# How fast would D converge?

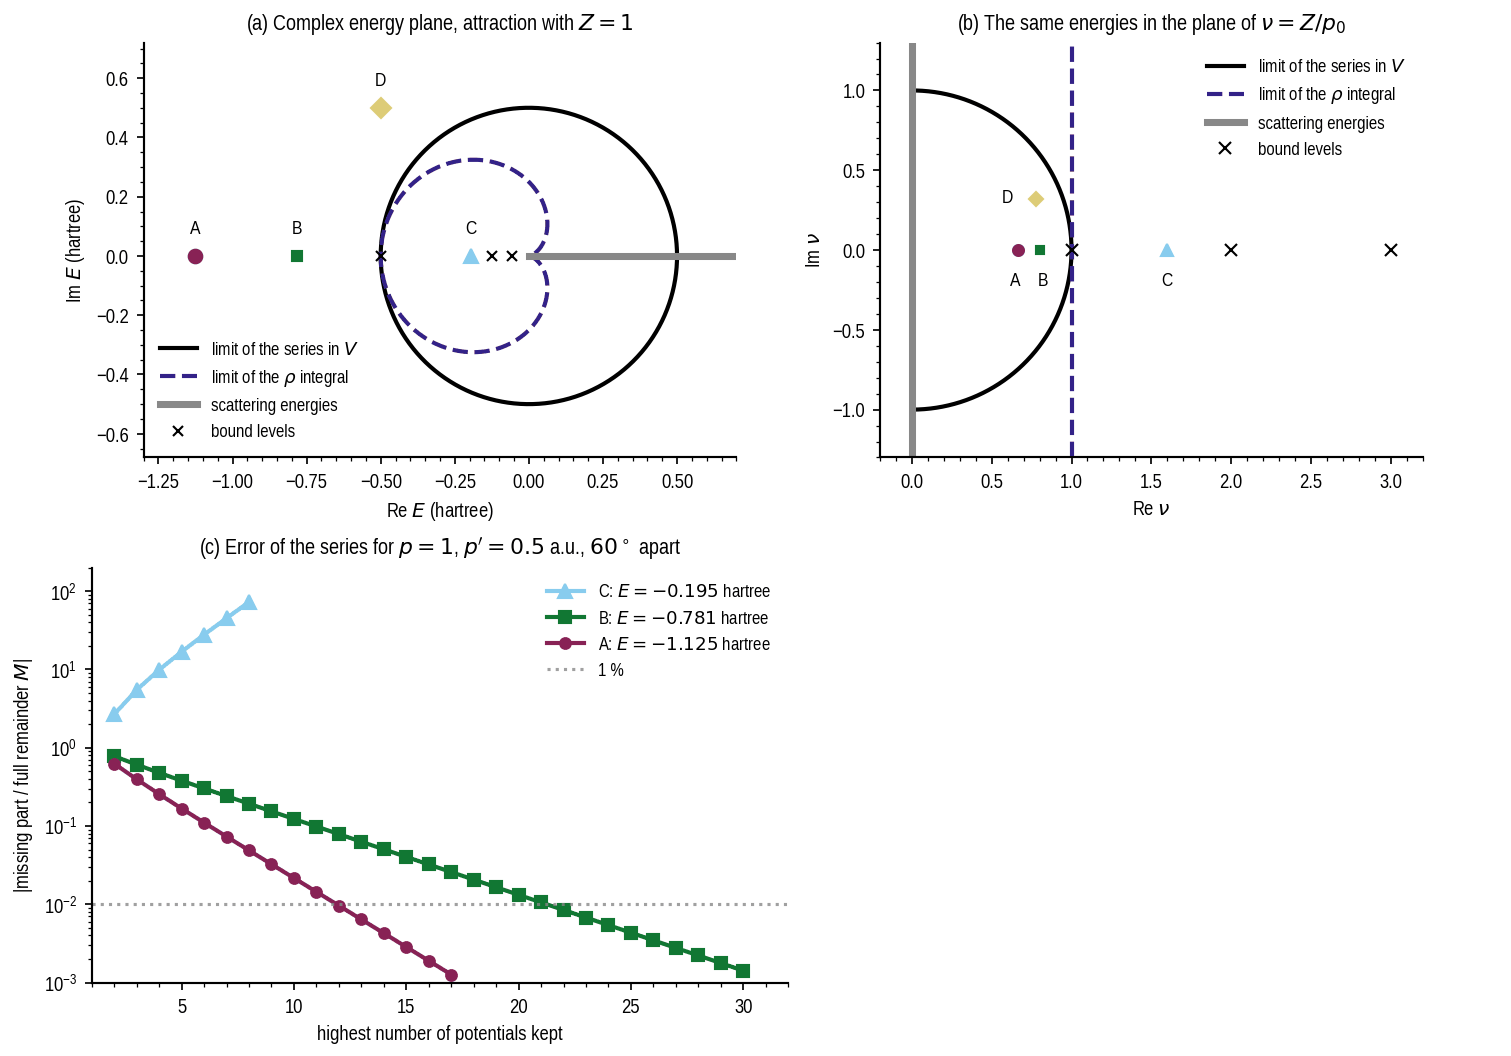

Electron near a point charge, $Z=1$, nonrelativistic. $M$ is the part of its Green function with two or more actions of the Coulomb potential $V$. Panel (c) shows how much of $M$ is still missing when the expansion is cut off.

The green and dark red lines are almost straight on the log scale, so each extra potential shrinks the error by a nearly fixed factor. Green drops from $10^{-1}$ to $10^{-2}$ in about ten steps:

$$10^{-1/10}\approx0.79$$

That is the abscissa of the green square in (b), within my reading. Coincidence?

## Checking the factor

With $E=-p_0^2/2$ and $\nu=Z/p_0$, one more free propagation plus one more potential multiplies a component by $\nu/n$, $n=1,2,\dots$ After many potentials, $n=1$ survives and the factor is $\nu$ itself.

Dark red takes about 5.7 steps for the same decade, so $10^{-1/5.7}\approx0.67$. The dark red dot in (b) agrees. The light blue triangles climb, as they must with C outside the semicircle.

## The missing curve

D has no curve in (c), but its place in (b) is enough. At complex energy the size of the error should eventually scale with $|\nu|$, the distance from the origin:

$$|\nu_D|\approx\sqrt{0.78^2+0.32^2}\approx0.84$$

$$\frac{1}{-\log_{10}0.84}\approx13$$

So D needs about 13 further potentials per decimal digit, once the $n=1$ part dominates. That is slower than B.

Now compare how far B and D lie from the cross at $\nu=1$. The point nearer the ground-level pole has the *faster* series. Closeness to the pole makes $M$ large, but the convergence rate depends only on distance from $\nu=0$. In (a), this means that all energies on one circle around $E=0$ share the same eventual rate, whatever their distance from the level.